Dear colleague,

The first estimate in this letter of how well argon keeps carbon monoxide away from the silicon melt is wrong: it combines the gas velocity at room temperature with the diffusivity at the temperature of the hot zone. I give it in full, then the symptom that exposes it, the faulty line, the mended derivation and the size of the error for body growth at high argon flow and reduced pressure.

The model

I represent the gas path between the melt and the graphite parts of your Czochralski puller by a straight channel of length L and cross-section A. The coordinate x runs from the melt end, x = 0, to the graphite end, x = L. Argon, supplied free of CO, enters at the melt end with the molar flow ṅ and moves toward the graphite. Velocities and fluxes count as positive in that direction. The CO mole fraction is y(x), and its value y(L) at the graphite end is a prescribed boundary value. We want the screening factor

f = y(0)/y(L),

which is small when the screening is good. The premises are these:

(a) The state is steady, and the temperature T and pressure p are uniform in the channel.

(b) The gas is an ideal mixture of argon and a trace of CO, treated as a continuum. Its molar concentration is c = p/(RT), with R the gas constant, and its total molar flow is taken to be ṅ.

(c) The flow is a plug flow: the molar-average velocity u and the mole fraction y are uniform over each cross-section.

(d) CO is neither made nor consumed inside the channel or on its walls.

(e) The melt neither absorbs nor releases CO.

(f) CO diffuses by Fick's law, with the binary diffusivity

D(T, p) = D₀ (p₀/p) (T/T₀)^s.   (1)

The factor 1/p is that of the kinetic theory of dilute gases, and the power law in temperature is an assumption of the model. The reference state is room temperature, T₀ = 300 K, and p₀ = 100 kPa. I assume D₀ = 0.2 cm²/s and s = 1.75, and for the channel I assume L = 4 cm and A = 1000 cm². Every number below that depends on these four parameters belongs to the model.

The operating conditions are T = 1500 K, p = 2 kPa and ṅ = 0.07 mol/s. Whenever I quote a flow in litres per minute, I mean the volume flow at T₀ and p₀.

The wrong attempt

The subscript w marks the quantities that are wrong. Start from the volume flow in the reference state,

Q₀ = ṅRT₀/p₀,   (W1)

which is 105 litres per minute. Let the gas expand to the furnace pressure and divide by the cross-section to get its velocity:

u_w = Q₀ (p₀/p)/A = ṅRT₀/(pA).   (W2)

This gives u_w = 0.873 m/s. The CO diffuses through hot gas, so take the diffusivity from (1) at the furnace temperature and pressure:

D = D(T, p) = 167 cm²/s.   (W3)

With no CO entering the melt, convection toward the graphite balances diffusion toward the melt, u_w y = D dy/dx. Integration from 0 to L gives

f_w = exp(−Pe_w),   Pe_w = u_w L/D,   (W4)

where Pe stands for the Péclet number, the ratio of the diffusion time L²/D to the transit time of the gas. The numbers are Pe_w = 2.09 and

f_w = 0.124   (wrong).

On this reckoning the gas over the melt holds 12.4 percent of the CO mole fraction at the graphite.

The symptom

A check of dimensions does not reveal the mistake, because Pe_w is a pure number. A check of the pressure dependence does not reveal it either. At fixed ṅ both u_w and D vary as 1/p, so their ratio is constant. If you raise the pressure to 8 kPa, u_w drops to 0.218 m/s and D to 41.8 cm²/s, and Pe_w is still 2.09.

The argon balance does reveal it. The gas in the channel is at the temperature T, as line (W3) itself supposes, so its concentration is c = p/(RT) = 0.160 mol/m³. Moving at the velocity u_w, it would carry the molar flow

c u_w A = [p/(RT)] [ṅRT₀/(pA)] A = ṅ T₀/T.   (2)

That is 0.0140 mol/s, whereas you feed in 0.07 mol/s. The calculation has lost 80 percent of the argon, in a steady state and in a channel with no other exit.

The same defect shows in a second way. Suppose the supply line warms from 300 K to 330 K while ṅ and the state of the channel stay as they were. Nothing in premises (a) to (f) has changed, and so f cannot change. Yet the reasoning of (W2), applied to the warmer supply gas, raises the velocity in proportion to the supply temperature and moves the answer from 0.124 to 0.100. A screening factor that responds to the temperature of a pipe outside the furnace, at fixed molar flow, contradicts the model from which it was supposed to follow.

The faulty line

The fault is in (W2). The factor p₀/p is Boyle's law, which holds at constant temperature, but the argon is heated from T₀ to T as well as expanded from p₀ to p. By the ideal gas law its volume flow in the channel is Q₀ (p₀/p)(T/T₀), and (W2) lacks the last factor. The velocity u_w is the one the gas would have if the channel were at room temperature. Lines (W1) and (W3) are right. Line (W4) has the right form, but it divides a velocity of cold gas by a diffusivity of hot gas.

The mended derivation

Begin with the quantity that heating and expansion leave unchanged, the molar flow. Conservation of argon requires ṅ = c u A, so that

u = ṅ/(cA) = ṅRT/(pA).   (3)

The molar flux N of CO is the sum of a convective part and a diffusive part:

N = c u y − cD dy/dx = (ṅ/A) y − cD dy/dx.   (4)

By (a) and (d), N is the same at every x. At the melt end the argon brings in no CO, and by (e) the melt neither takes nor gives any. Hence N = 0 there, and therefore along the whole channel. Equation (4) becomes dy/dx = (u/D) y, with u/D constant by (a), and its solution is

y(x) = y(L) exp[−u(L − x)/D].   (5)

The CO thus penetrates upstream from the graphite with the decay length D/u. Setting x = 0 gives the result:

f = exp(−Pe),   Pe = uL/D = ṅL/(A cD).   (6)

In the last form the state of the gas enters through the single product cD. From (1) and the ideal gas law,

cD = [p₀D₀/(RT₀)] (T/T₀)^(s − 1),   (7)

in which the pressure has cancelled. Inserting (7) in (6) and using (W1), we obtain

Pe = [Q₀L/(A D₀)] (T₀/T)^(s − 1).   (8)

At fixed molar argon flow and temperature, the screening factor is therefore independent of pressure. Lowering the pressure speeds up the outward flow and the backward diffusion in the same proportion. This statement concerns the ratio y(0)/y(L). The CO partial pressure at the melt end is p f y(L), which at fixed y(L) is proportional to p.

Both symptoms are gone: (3) satisfies the argon balance by construction, and (6) contains the molar flow and the state of the channel but no supply temperature. Equation (4) also shows what the wrong profile amounts to. If you put u_w in place of u in (5) and insert that profile in (4), you find

N = (ṅ/A)(1 − T₀/T) y(x).   (9)

For T > T₀ this flux is positive at the melt end and grows along the channel. The wrong profile would need a melt that releases CO and a source of CO in the channel, against (e) and (d).

You cannot repair the attempt by keeping u_w and taking the diffusivity at room temperature too. That choice gives

Pe_cold = u_w L/D(T₀, p) = Q₀L/(A D₀) = Pe (T/T₀)^(s − 1),

which is the Péclet number of a cold channel. Its value is 34.9, and it overstates the screening of the hot one, because for s > 1 heating raises the diffusivity by a larger factor than the velocity.

The size of the error

In our setting (3) gives u = 4.37 m/s in place of 0.873 m/s. The decay length is 3.83 mm in place of 19.2 mm, and the Péclet number is 10.4 in place of 2.09. The screening factor of the model is

f = 2.91 × 10⁻⁵,

against the wrong value 0.124.

Comparison of (W2) with (3) gives the error in general form:

Pe_w = Pe T₀/T,   f_w = f^(T₀/T),   f_w/f = exp[Pe (1 − T₀/T)].   (10)

The Péclet number is too small by the factor T/T₀ = 5.0, whatever values are assumed for L, A, D₀ and s. Since this factor sits in an exponent, the CO mole fraction at the melt end comes out too large by the factor 4300, more than three orders of magnitude. This second factor does depend on the assumed parameters, through Pe.

By (6), Pe is proportional to ṅ, so the error factor in (10) grows exponentially with the argon flow. At the same temperature and in the same channel:

ṅ = 0.02 mol/s:   Pe = 2.98,   f = 0.051,   f_w = 0.55,   f_w/f = 11

ṅ = 0.04 mol/s:   Pe = 5.97,   f = 0.0026,   f_w = 0.30,   f_w/f = 120

ṅ = 0.07 mol/s:   Pe = 10.4,   f = 2.9 × 10⁻⁵,   f_w = 0.12,   f_w/f = 4300

ṅ = 0.10 mol/s:   Pe = 14.9,   f = 3.3 × 10⁻⁷,   f_w = 0.051,   f_w/f = 1.5 × 10⁵

Plotted against ṅ, ln f is a straight line of slope −L/(A cD). The magnitude of that slope is 149 s/mol in the mended calculation and 29.8 s/mol in the wrong one.

Finally, suppose you want the screening factor to be no larger than a target f* = 0.0001. Solving (6) for the flow gives the least flow that achieves it,

ṅ* = (A cD/L) ln(1/f*).   (11)

In the model this is 0.0617 mol/s, or 92.4 litres per minute. The wrong attempt demands T/T₀ times as much, 0.309 mol/s or 462 litres per minute. It would have you raise the argon flow by a factor of 4.4 to reach a target that, in this channel, the present 105 litres per minute already meet.

The argon flow ṅ is varied in the figure, which shows the mended and the wrong screening factor on a logarithmic scale, for the same channel at T = 1500 K. Both are straight lines, but the mended one is steeper by the factor T/T₀ = 5.0, so the gap between them widens as the flow rises. The mended line crosses the target f* at 0.0617 mol/s, just below your present flow, while the wrong one stays far above the target over the whole range shown.

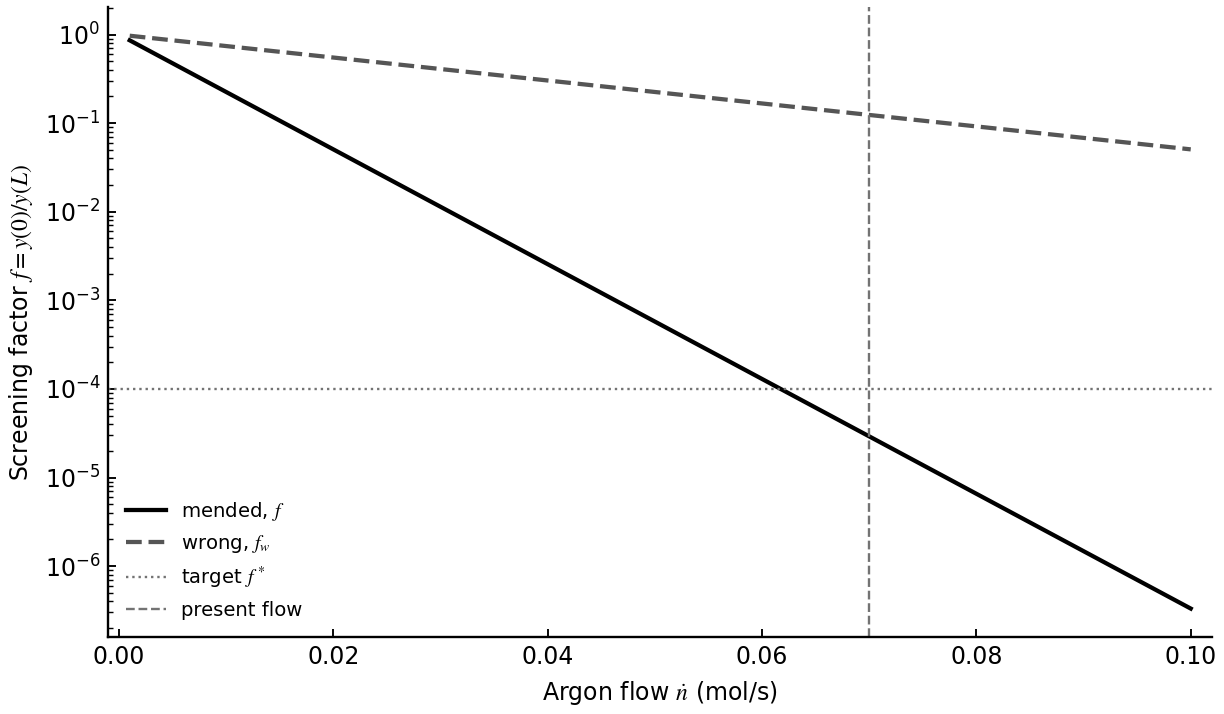

